# Transmission zeros of a cross-coupled quadruplet

## Statement

Four lossless resonators, all tuned to the same frequency $f_0$, are coupled in a chain by $M_{12}$, $M_{23}$, $M_{34}$. A cross coupling $M_{14}$ joins the first to the last. The source is connected to resonator 1 and the load to resonator 4. The couplings are real, nonzero and independent of frequency. Let $\Omega$ be the prototype frequency, with band edges at $\Omega=\pm1$, and let $s=j\Omega$ be continued to complex $s$. The finite zeros of the numerator of $S_{21}$ satisfy

$$\boxed{\;\Omega_z^2=-s_z^2=M_{23}^2-\frac{M_{12}M_{23}M_{34}}{M_{14}}\;}$$

With the ratio

$$q=\frac{M_{12}M_{34}}{M_{23}M_{14}},\qquad \Omega_z^2=M_{23}^2(1-q),$$

there are four cases.

| Ratio | Position of the two zeros |
|---|---|
| $q<0$ | real frequencies $\pm\Omega_z$ with $\Omega_z>\lvert M_{23}\rvert$ |
| $0<q<1$ | real frequencies $\pm\Omega_z$ with $0<\Omega_z<\lvert M_{23}\rvert$ |
| $q=1$ | double zero at band centre, $\Omega=0$ |
| $q>1$ | real axis of the $s$ plane, $s=\pm\sigma$ with $\sigma=\lvert M_{23}\rvert\sqrt{q-1}$ |

The sign of $q$ is the sign of the product $M_{12}M_{23}M_{34}M_{14}$. A negative product therefore gives a pair of real-frequency zeros. A positive product gives a delay-equalising pair when $q>1$, in the sense proved below.

## Premises and conventions

The time factor is $e^{j\omega t}$. Each resonator is a series loop with inductance $L$ and capacitance $C$, and $\omega_0=2\pi f_0=1/\sqrt{LC}$. The self-reactance of any coupling element is counted in the $L$ and $C$ of its loops, so that all four loops stay tuned to $\omega_0$.

A current $I_k$ in loop $k$ induces the voltage drop $jX_{ik}I_k$ in loop $i$. The coupling reactances are reciprocal, $X_{ik}=X_{ki}$, and are held at their values at $\omega_0$. The nonzero ones are $X_{12}$, $X_{23}$, $X_{34}$ and $X_{14}$.

A source of voltage $E$ and internal resistance $R_1>0$ lies in loop 1. A load $R_4>0$ lies in loop 4. There is no other resistance and no direct path from source to load.

**Sign of a coupling.** Let the reference currents of two loops run through a shared coupling element in the same sense. A shared inductor $L_m$ then gives the drop $j\omega_0L_mI_k$, so $X_{ik}=\omega_0L_m>0$. A shared capacitor $C_m$ gives $I_k/(j\omega_0C_m)$, so $X_{ik}=-1/(\omega_0C_m)<0$. With such references, magnetic coupling is positive and electric coupling is negative.

## Proof

### 1. Normalised loop equations

The reactance of one loop is

$$\omega L-\frac{1}{\omega C}=\omega_0L\left(\frac{\omega}{\omega_0}-\frac{\omega_0}{\omega}\right),$$

because $1/C=\omega_0^2L$. Let $\Delta$ be the fractional bandwidth, and define

$$\Omega=\frac1\Delta\left(\frac{f}{f_0}-\frac{f_0}{f}\right),\qquad M_{ik}=\frac{X_{ik}}{\Delta\,\omega_0L},\qquad r_i=\frac{R_i}{\Delta\,\omega_0L}.$$

Kirchhoff's voltage law for the four loops, divided by $\Delta\,\omega_0L$, becomes

$$A\begin{pmatrix}I_1\\I_2\\I_3\\I_4\end{pmatrix}=\frac{E}{\Delta\,\omega_0L}\begin{pmatrix}1\\0\\0\\0\end{pmatrix},$$

$$A=\begin{pmatrix}s+r_1&jM_{12}&0&jM_{14}\\ jM_{12}&s&jM_{23}&0\\ 0&jM_{23}&s&jM_{34}\\ jM_{14}&0&jM_{34}&s+r_4\end{pmatrix}.$$

The diagonal holds $s=j\Omega$ without any offset because the resonators are synchronous.

### 2. Transmission coefficient

The power delivered to the load is proportional to $R_4\lvert I_4\rvert^2$. The available power of the source is proportional, with the same factor, to $\lvert E\rvert^2/(4R_1)$. Their ratio is $\lvert S_{21}\rvert^2$. With the phase of $S_{21}$ referred to the load current,

$$S_{21}=\frac{2\sqrt{R_1R_4}\,I_4}{E}=2\sqrt{r_1r_4}\,\bigl[A^{-1}\bigr]_{41}.$$

The second equality follows on inserting $I_4=[A^{-1}]_{41}E/(\Delta\,\omega_0L)$ and the definition of $r_i$.

### 3. The cofactor

By Cramer's rule, $[A^{-1}]_{41}=C_{14}/D$, where $D=\det A$ and $C_{14}$ is the cofactor of the element in row 1, column 4. Its sign factor is $(-1)^{1+4}=-1$. Deleting row 1 and column 4 gives

$$C_{14}=-\det\begin{pmatrix}jM_{12}&s&jM_{23}\\0&jM_{23}&s\\jM_{14}&0&jM_{34}\end{pmatrix}.$$

Expansion along the first row of this determinant yields three terms:

- $jM_{12}\,(jM_{23}\,jM_{34}-0)=-jM_{12}M_{23}M_{34}$
- $-s\,(0-s\,jM_{14})=js^2M_{14}$
- $jM_{23}\,(0-jM_{23}\,jM_{14})=jM_{23}^2M_{14}$

Hence

$$S_{21}(s)=-2j\sqrt{r_1r_4}\;\frac{M_{14}\,(s^2+M_{23}^2)-M_{12}M_{23}M_{34}}{D(s)}.$$

The terminations $r_1$ and $r_4$ do not enter the bracket in the numerator, since the deleted row and column contain both of them. Setting the numerator to zero and dividing by $M_{14}\neq0$ gives

$$s_z^2=-M_{23}^2+\frac{M_{12}M_{23}M_{34}}{M_{14}}.$$

With $s_z^2=-\Omega_z^2$ this is the stated formula.

### 4. The denominator does not remove the zeros

A zero of the numerator is a zero of $S_{21}$ if $D\neq0$ there. Suppose $D(s)=0$ for some $s$ with $\operatorname{Re}s\ge0$. Then a vector $v\neq0$ exists with $Av=0$. Multiplication by $v^\dagger$ from the left gives

$$s\,v^\dagger v+j\,v^\dagger Mv+r_1\lvert v_1\rvert^2+r_4\lvert v_4\rvert^2=0.$$

The matrix $M$ is real and symmetric, so $v^\dagger Mv$ is real. The real part of the equation is

$$\operatorname{Re}(s)\,v^\dagger v+r_1\lvert v_1\rvert^2+r_4\lvert v_4\rvert^2=0.$$

For $\operatorname{Re}s>0$ the left side is positive, a contradiction. For $\operatorname{Re}s=0$ it follows that $v_1=v_4=0$. Row 1 of $Av=0$ then reads $jM_{12}v_2=0$, and row 4 reads $jM_{34}v_3=0$. Both couplings are nonzero, so $v=0$, again a contradiction.

All zeros of $D$ thus lie in the open left half-plane. Real-frequency zeros of the numerator are zeros of $S_{21}$, and so is the zero at $s=+\sigma$. The zero at $s=-\sigma$ is one as well, provided that $D(-\sigma)\neq0$.

### 5. The four cases

Since $M_{23}\neq0$, the formula can be written as $\Omega_z^2=M_{23}^2(1-q)$. For $q<0$ the factor $1-q$ exceeds 1. For $0<q<1$ it lies between 0 and 1. For $q=1$ it vanishes. For $q>1$ it is negative, and $s_z^2=M_{23}^2(q-1)=\sigma^2$ has the two real roots $\pm\sigma$. This proves the table.

Moreover,

$$q=\frac{M_{12}M_{23}M_{34}M_{14}}{M_{23}^2M_{14}^2},$$

so $q$ has the sign of the product of the four couplings. Reversing the reference direction of one loop current changes the sign of every coupling of that loop. Each loop index occurs twice in the product, so the product is unchanged. The case therefore does not depend on the choice of reference directions. $\blacksquare$

## Two paths between the end resonators

The result also follows from the elimination of loops 2 and 3. For $s^2\neq-M_{23}^2$,

$$\begin{pmatrix}s&jM_{23}\\jM_{23}&s\end{pmatrix}^{-1}=\frac{1}{s^2+M_{23}^2}\begin{pmatrix}s&-jM_{23}\\-jM_{23}&s\end{pmatrix}.$$

Substituting $I_2$ and $I_3$ into the equations of loops 1 and 4 replaces $jM_{14}$ by

$$jM_{14}-(jM_{12})\frac{-jM_{23}}{s^2+M_{23}^2}(jM_{34})=j\left[M_{14}-\frac{M_{12}M_{23}M_{34}}{s^2+M_{23}^2}\right].$$

At real frequency the bracket is

$$M_{14}+\frac{M_{12}M_{23}M_{34}}{\Omega^2-M_{23}^2}.$$

The first term is the direct path and the second is the path through the chain. For $\lvert\Omega\rvert>\lvert M_{23}\rvert$ the chain term has the sign of $M_{12}M_{23}M_{34}$. Cancellation there requires an $M_{14}$ of opposite sign, which is the case $q<0$. For $\lvert\Omega\rvert<\lvert M_{23}\rvert$ the chain term has the reversed sign, and its magnitude is smallest at $\Omega=0$, where it equals $\lvert M_{12}M_{34}/M_{23}\rvert$. With a positive product, cancellation at real frequency therefore requires $\lvert M_{14}\rvert\ge\lvert M_{12}M_{34}/M_{23}\rvert$, which is the condition $q\le1$.

## Consequences

**Zeros outside the passband.** Let the product of the couplings be negative and let $\lvert M_{23}\rvert<1$. Then

$$\Omega_z^2=M_{23}^2+\left\lvert\frac{M_{12}M_{23}M_{34}}{M_{14}}\right\rvert,$$

and $\Omega_z>1$ holds exactly when

$$\lvert M_{14}\rvert<\frac{\lvert M_{12}M_{23}M_{34}\rvert}{1-M_{23}^2}.$$

With the main couplings fixed, a weaker cross coupling moves the zeros away from the band.

**Delay equalisation.** Let $q>1$. The numerator is then proportional to $s^2-\sigma^2$. Compare $S_{21}$ with the function $T$ obtained by replacing this factor with $(s+\sigma)^2$. On $s=j\Omega$ both factors have magnitude $\Omega^2+\sigma^2$, so $\lvert T\rvert=\lvert S_{21}\rvert$. All poles and finite zeros of $T$ lie in the left half-plane, so $T$ is the minimum-phase function with this magnitude. The two functions are related by

$$\frac{S_{21}}{T}=\frac{s^2-\sigma^2}{(s+\sigma)^2}=-\frac{\sigma-s}{\sigma+s}.$$

At $s=j\Omega$ the fraction $(\sigma-s)/(\sigma+s)$ has unit magnitude and phase $-2\arctan(\Omega/\sigma)$. The normalised group delay is minus the derivative of the phase with respect to $\Omega$. The delay of $S_{21}$ thus exceeds that of $T$ by

$$\tau_a(\Omega)=\frac{2\sigma}{\sigma^2+\Omega^2}.$$

This extra delay is largest at band centre and decreases towards both edges, with

$$\tau_a(0)-\tau_a(1)=\frac2\sigma-\frac{2\sigma}{\sigma^2+1}=\frac{2}{\sigma(1+\sigma^2)}.$$

If the delay of $T$ at the band edge exceeds its delay at the centre by at least this amount, the difference between edge and centre is reduced by exactly this amount. In this sense the pair equalises the delay.

**Return to real frequency.** With $x=f/f_0$, the definition of $\Omega$ gives $x^2-\Delta\Omega x-1=0$. The positive root is

$$\frac{f}{f_0}=\frac{\Delta\Omega}{2}+\sqrt{1+\left(\frac{\Delta\Omega}{2}\right)^2}.$$

The frequencies $f_\pm$ that belong to $\pm\Omega_z$ satisfy $f_+f_-=f_0^2$ and $f_+-f_-=f_0\Delta\Omega_z$. For the band edges, $\Omega=\pm1$, the second relation gives the width $f_0\Delta$, as the name of $\Delta$ requires.

## Numerical illustration: microstrip open-loop filter

A microstrip filter of four open-loop resonators is centred at $f_0$ = 2 GHz and has one electric cross coupling, between resonators 1 and 4. It is represented by the loop model above. The three main couplings are assumed to be magnetic, and the reference currents are assumed to run through each of the four coupling elements in the same sense. Then $M_{12},M_{23},M_{34}>0$ and $M_{14}<0$. The following parameters of the model are assumed:

| Assumed parameter | Value |
|---|---|
| fractional bandwidth $\Delta$ | 0.05 |
| $M_{12}=M_{34}$ | 0.87 |
| $M_{23}$ | 0.77 |
| $\lvert M_{14}\rvert$ | 0.17 |
| $r_1=r_4$ | 1.05 |

**Ratio and zeros.** The ratio is $q$ = −5.78, which is negative, so the zeros lie at real frequencies. The two terms of the formula are $M_{23}^2$ = 0.593 and $-M_{12}M_{23}M_{34}/M_{14}$ = 3.43. Their sum is $\Omega_z^2$ = 4.02, and $\Omega_z$ = 2.01. Since $\Omega_z>1$, both zeros lie outside the passband.

**Frequencies.** The mapping to real frequency gives:

| Point | Lower frequency (GHz) | Upper frequency (GHz) |
|---|---|---|
| band edges, $\Omega=\mp1$ | 1.9506 | 2.0506 |
| transmission zeros, $\Omega=\mp\Omega_z$ | 1.9022 | 2.1028 |

The upper zero lies 52.2 MHz above the upper band edge, and the lower zero lies 48.4 MHz below the lower one.

**Passband.** Evaluating $-20\log_{10}\lvert S_{21}\rvert$ with the same matrix gives a transmission loss of 0.0380 dB at band centre and 0.0382 dB at the upper band edge. The model has no dissipation, so this loss is reflection.

**Reversed sign.** If the cross coupling keeps its magnitude but becomes magnetic, $M_{14}>0$, the ratio changes sign to 5.78 and exceeds 1. The same formula then gives zeros at $s=\pm\sigma$ with $\sigma$ = 1.68. The sign of the one cross coupling thus decides whether this model filter has two real-frequency zeros or a delay-equalising pair.

Two notches, at $\Omega$ = ±2.01, appear in the transmission for $M_{14}<0$, whereas the curve for $M_{14}>0$ has none. Both curves show $20\log_{10}\lvert S_{21}\rvert$ against the prototype frequency, with $\lvert M_{14}\rvert$ = 0.17, $M_{12}=M_{34}$ = 0.87, $M_{23}$ = 0.77 and $r_1=r_4$ = 1.05 held fixed.

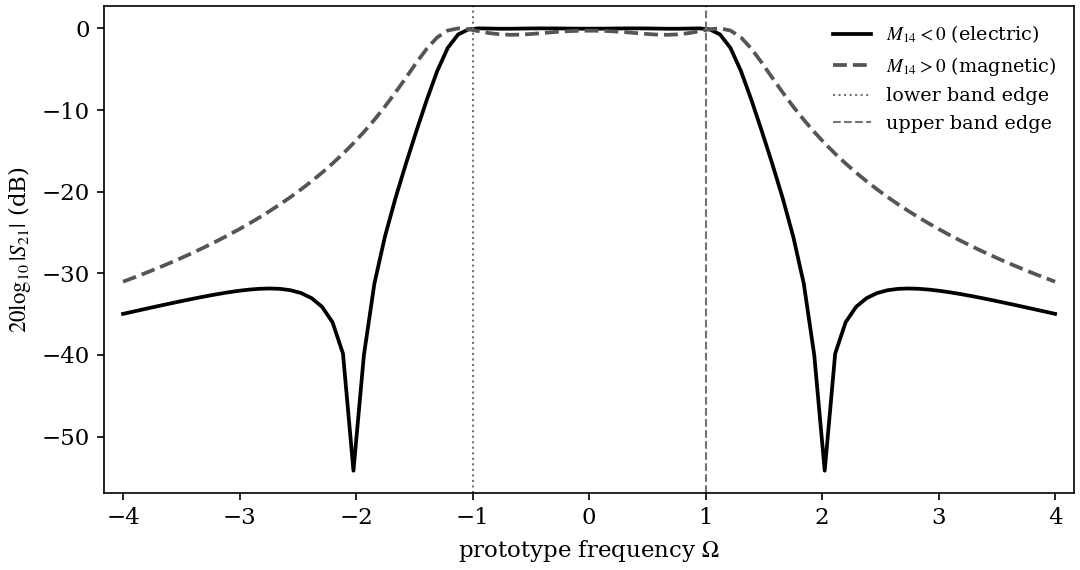

